# Temperature rise of an encapsulated current-carrying wire

A wire of length $L$ carries a current between two bonds and is surrounded by encapsulant. Joule heat leaves it by two routes: along the metal to the bonds, and through the side into the encapsulant. The goal is the temperature rise at mid-wire. At each **Predict** prompt, cover the lines that follow and write down your own answer first.

## 1. Premises and conventions

The coordinate $x$ runs along the wire, with $x=0$ at the middle and the bonds at $x=\pm L/2$. The surroundings have the uniform temperature $T_s$, and

$$\theta(x)=T(x)-T_s$$

is the local temperature rise. Heat flow along the wire counts as positive toward increasing $x$. The premises are:

1. The state is steady, and a direct current $I$ flows through the wire with no leakage through its side.
2. The cross-section $A$, resistivity $\rho$ and thermal conductivity $k$ are positive constants.
3. The temperature is uniform over each cross-section, so $\theta$ depends on $x$ alone.
4. Joule heating is the sole heat source, and heat flows along the wire by Fourier's law.
5. The side loses heat at the rate $g\,\theta$ per unit length, with a constant side conductance $g>0$ per length.
6. Both ends are held at the surrounding temperature: $\theta(\pm L/2)=0$.

The unit of $g$ is W/(m K). It is a conductance per length of wire, so no further factor for the perimeter appears.

## 2. The heat balance of a slice

**Predict:** how much Joule heat does a unit length of wire produce?

A length $\Delta x$ has the resistance $\rho\,\Delta x/A$. Its Joule power is $I^2\rho\,\Delta x/A$, so the power per length is

$$q=\frac{I^2\rho}{A}.$$

By premises 1 and 2, $q$ is the same everywhere along the wire.

Now take the slice from $x$ to $x+\Delta x$. Fourier's law gives the heat flow along the wire as

$$\Phi(x)=-kA\,\theta'(x).$$

In the steady state the slice stores no additional energy. What enters and what is generated must equal what leaves:

$$\Phi(x)+q\,\Delta x=\Phi(x+\Delta x)+\int_x^{x+\Delta x}g\,\theta(s)\,ds .$$

**Predict:** divide by $\Delta x$ and let $\Delta x\to0$. Which sign will the second derivative of $\theta$ carry?

The difference of the flows becomes $-\Phi'(x)=kA\,\theta''(x)$, because $kA$ is constant. The integral divided by $\Delta x$ tends to $g\,\theta(x)$, because $\theta$ is continuous. Hence

$$kA\,\theta''(x)-g\,\theta(x)+q=0. \tag{1}$$

The signs can be read term by term. Where the profile is curved downward, $\theta''<0$, and conduction along the wire removes heat from the slice. The side term removes heat wherever $\theta>0$. The source term adds heat.

## 3. A length and a temperature scale

**Predict:** suppose the wire had a stretch with uniform temperature. What rise would it have?

For uniform $\theta$ the second derivative vanishes, and equation (1) leaves $g\,\theta=q$. This defines the plateau rise

$$\theta_\infty=\frac{q}{g}=\frac{I^2\rho}{A\,g}.$$

Dividing (1) by $g$ also brings out the combination $kA/g$. Since $kA$ has the unit W m/K and $g$ has the unit W/(m K), the ratio is a squared length. Define

$$\lambda=\sqrt{\frac{kA}{g}} .$$

Equation (1) then reads

$$\lambda^2\theta''-\theta+\theta_\infty=0. \tag{2}$$

The two scales separate the roles of the parameters. The current and resistivity enter $\theta_\infty$ but not $\lambda$. The thermal conductivity enters $\lambda$ but not $\theta_\infty$.

## 4. Solving for the shortfall

The constant in (2) disappears if we follow the shortfall from the plateau,

$$u(x)=\theta_\infty-\theta(x).$$

Since $\theta_\infty$ is constant, $u''=-\theta''$. Substitution into (2) gives

$$\lambda^2u''=u. \tag{3}$$

**Predict:** which functions return to themselves, up to the factor $1/\lambda^2$, after two derivatives?

The exponentials $e^{x/\lambda}$ and $e^{-x/\lambda}$ do. To show that every solution is a combination of these two, introduce

$$w=\lambda u'+u,\qquad v=\lambda u'-u .$$

With (3), their derivatives are

$$\lambda w'=\lambda^2u''+\lambda u'=u+\lambda u'=w,$$

$$\lambda v'=\lambda^2u''-\lambda u'=u-\lambda u'=-v .$$

The first line makes the derivative of $w\,e^{-x/\lambda}$ zero, so $w=Ce^{x/\lambda}$ with a constant $C$. The second makes the derivative of $v\,e^{x/\lambda}$ zero, so $v=De^{-x/\lambda}$ with a constant $D$. Subtracting the definitions gives $u=(w-v)/2$, which is a combination of the two exponentials. The same combinations can be written with hyperbolic functions:

$$u(x)=a\cosh\frac{x}{\lambda}+b\sinh\frac{x}{\lambda}. \tag{4}$$

**Predict:** the two ends are treated alike. Which of the constants $a$ and $b$ should vanish?

The boundary conditions settle it. At both ends $\theta=0$, hence $u=\theta_\infty$:

$$a\cosh\frac{L}{2\lambda}+b\sinh\frac{L}{2\lambda}=\theta_\infty,$$

$$a\cosh\frac{L}{2\lambda}-b\sinh\frac{L}{2\lambda}=\theta_\infty .$$

Subtracting these equations gives $2b\sinh(L/2\lambda)=0$. For $L>0$ the hyperbolic sine is positive, so $b=0$. Adding them gives

$$a=\frac{\theta_\infty}{\cosh(L/2\lambda)} .$$

Returning from $u$ to $\theta=\theta_\infty-u$, we obtain the profile

$$\theta(x)=\frac{I^2\rho}{A\,g}\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right]. \tag{5}$$

Both constants were fixed uniquely, so (5) is the one solution under the stated premises.

## 5. The mid-wire rise

**Predict:** where is the wire hottest?

The function $\cosh(x/\lambda)$ has its minimum value 1 at $x=0$. It is subtracted in (5), so the temperature is highest at the middle. Setting $x=0$ and writing $\operatorname{sech}z=1/\cosh z$ gives the result:

$$\boxed{\;\theta(0)=\frac{I^2\rho}{A\,g}\left[1-\operatorname{sech}\frac{L}{2\lambda}\right],\qquad \lambda=\sqrt{\frac{kA}{g}}\;} \tag{6}$$

For finite $L$ the bracket lies between 0 and 1, so the mid-wire rise stays below the plateau. As $L$ grows with the other parameters fixed, $\cosh(L/2\lambda)$ grows, and the middle becomes hotter.

## 6. First check: no heat loss through the side

**Predict:** if $g\to0$, the factor $1/g$ in (6) diverges. Does the temperature rise diverge too?

Let $z=L/(2\lambda)$. As $g\to0$, $\lambda$ grows without bound and $z\to0$. The bracket can be rewritten as

$$1-\operatorname{sech}z=\frac{\cosh z-1}{\cosh z}=\frac{2\sinh^2(z/2)}{\cosh z}.$$

Since $\sinh(z/2)/(z/2)\to1$ and $\cosh z\to1$, the ratio of the bracket to $z^2$ tends to $1/2$. Therefore

$$\theta(0)\to\frac{I^2\rho}{A\,g}\cdot\frac12\cdot\frac{L^2g}{4kA}=\frac{I^2\rho L^2}{8kA^2}.$$

The two factors of $g$ cancel, and the limit is finite.

A direct solution confirms it. With $g=0$, equation (1) is $kA\,\theta''=-q$. Two integrations and the conditions at the ends give

$$\theta(x)=\frac{q}{2kA}\left(\frac{L^2}{4}-x^2\right).$$

At $x=0$ this is $qL^2/(8kA)$, which equals the limit above because $q=I^2\rho/A$.

## 7. Second check: where does the heat go?

The wire generates the total power $P=qL=g\,\theta_\infty L$.

**Predict:** as the wire becomes long, does the heat flow into each bond keep growing?

Differentiating (5) at the right-hand end gives

$$\theta'(L/2)=-\frac{\theta_\infty}{\lambda}\tanh\frac{L}{2\lambda}.$$

The heat flow out of that end is $-kA\,\theta'(L/2)$. Using $kA=g\lambda^2$, we find

$$P_{\text{end}}=g\,\theta_\infty\lambda\tanh\frac{L}{2\lambda}=q\,\lambda\tanh\frac{L}{2\lambda}. \tag{7}$$

By symmetry the left-hand end carries the same amount. As $L/\lambda\to\infty$ the hyperbolic tangent tends to 1, and $P_{\text{end}}$ tends to $q\lambda$. The flow into each bond therefore saturates at the heat generated in one length $\lambda$ of wire.

The side loss follows by integrating (5):

$$P_{\text{side}}=\int_{-L/2}^{L/2}g\,\theta\,dx=g\,\theta_\infty\left[L-2\lambda\tanh\frac{L}{2\lambda}\right].$$

Adding $2P_{\text{end}}$ gives $g\,\theta_\infty L=P$. All generated heat is accounted for. The fraction that leaves through the two ends is

$$f=\frac{2P_{\text{end}}}{P}=\frac{2\lambda}{L}\tanh\frac{L}{2\lambda}. \tag{8}$$

## 8. The long wire

For $L$ much above $\lambda$, two questions remain: how close the middle comes to the plateau, and how far the cooling by the bonds reaches.

### Shortfall at the middle

Equation (6) says that the relative shortfall from $\theta_\infty$ is $\operatorname{sech}(L/2\lambda)$. From the definition of the hyperbolic cosine,

$$\operatorname{sech}\frac{L}{2\lambda}=\frac{2}{e^{L/2\lambda}+e^{-L/2\lambda}}<2e^{-L/2\lambda}.$$

The shortfall is thus bounded by an exponential in the half-length, since each bond lies at the distance $L/2$ from the middle.

**Predict:** how long must the wire be for a relative shortfall $\delta$, with $0<\delta<1$?

Set $\operatorname{sech}(L/2\lambda)=\delta$ and solve for the length:

$$L_\delta=2\lambda\,\operatorname{arcosh}\frac1\delta. \tag{9}$$

A longer wire has a smaller shortfall, because $\operatorname{sech}z$ decreases for $z>0$. Equation (9) turns "long" into a testable condition: choose a tolerance $\delta$ and require $L\ge L_\delta$.

### Profile near a bond

Let $s=L/2-x$ be the distance from the right-hand bond. The addition theorem for the hyperbolic cosine gives

$$\frac{\cosh[(L/2-s)/\lambda]}{\cosh(L/2\lambda)}=\cosh\frac{s}{\lambda}-\tanh\frac{L}{2\lambda}\,\sinh\frac{s}{\lambda}.$$

At fixed $s$ and $\lambda$, let $L\to\infty$. The hyperbolic tangent tends to 1, and the right-hand side tends to $e^{-s/\lambda}$. Equation (5) becomes

$$\theta(s)\to\theta_\infty\left(1-e^{-s/\lambda}\right).$$

At the distance $\lambda$ from a bond, the rise in this limit is the fraction $1-1/e$ of the plateau. This gives $\lambda$ its meaning as the reach of the cooling by the bond.

**Predict:** if $k$ is doubled and everything else is fixed, what happens to the limiting mid-wire rise of a very long wire?

It stays the same, because $\theta_\infty=I^2\rho/(Ag)$ does not contain $k$. The length $\lambda$ grows by the factor $\sqrt2$, so the cooled regions near the bonds widen. Doubling the current, in contrast, multiplies the rise by four at every interior point and leaves $\lambda$ unchanged.

## 9. Numerical illustration: a long gold wire

Take a model of a long gold bond wire with a round cross-section. Its diameter is 25 µm, its length is 5 mm, and it carries 0.5 A. The model uses an assumed resistivity of 2.5 × 10⁻⁸ Ω m, an assumed thermal conductivity of 300 W/(m K) and an assumed side conductance of 1 W/(m K). The results below are therefore those of the model, not measured properties of gold.

**Step 1: the cross-section.** With $A=\pi d^2/4$, the area is 491 µm².

**Step 2: the length scale.** From $\lambda=\sqrt{kA/g}$,

λ = 0.384 mm, and L/λ = 13.0.

The wire is more than ten times as long as $\lambda$. For a tolerance $\delta=$ 0.01, equation (9) requires a length of 4.07 mm. The wire is longer than this, so it passes the test.

**Predict:** will the mid-wire rise lie above or below $I^2\rho/(Ag)$, and by less than which fraction?

It lies below, by a fraction less than the tolerance just tested.

**Step 3: the plateau.** The rise without cooling by the bonds is

θ∞ = 12.73 K.

**Step 4: the middle.** The relative shortfall is sech(L/2λ) = 0.00296. Equation (6) gives

θ(0) = 12.69 K.

**Step 5: the heat budget.** The wire generates 63.7 mW. By equation (7), each bond receives 4.89 mW. The two bonds together take the fraction 0.153 of the heat, and the encapsulant takes the remaining 53.9 mW.

The mid-wire rise of this model wire is thus 12.69 K above the surroundings.

Step 4 is repeated here for other wire lengths: the mid-wire rise from equation (6) is plotted against $L$, with the diameter of 25 µm, the current of 0.5 A, the resistivity of 2.5 × 10⁻⁸ Ω m, the thermal conductivity of 300 W/(m K) and the side conductance of 1 W/(m K) held fixed. Short wires follow the limit without side loss, $I^2\rho L^2/(8kA^2)$, and long wires level off at the plateau $\theta_\infty$. The two limits cross at a length of 1.09 mm, where the full result bends from one to the other and lies below both.

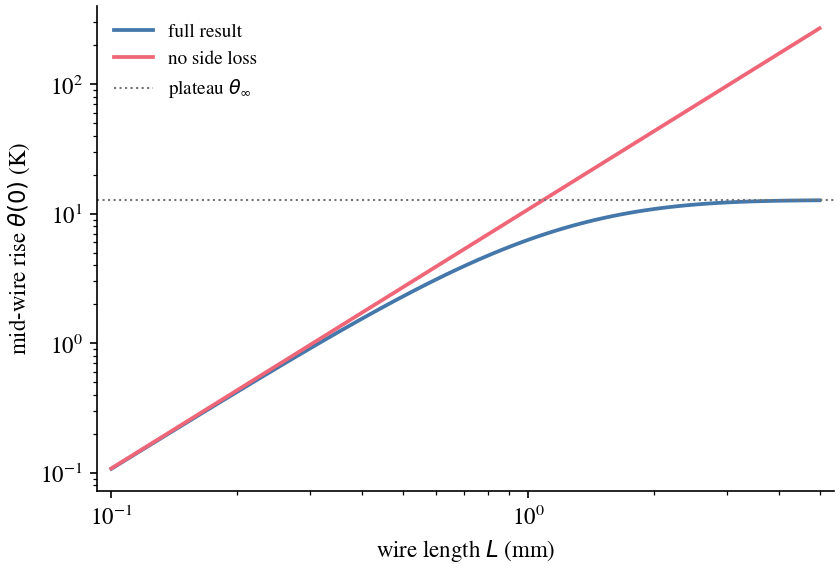

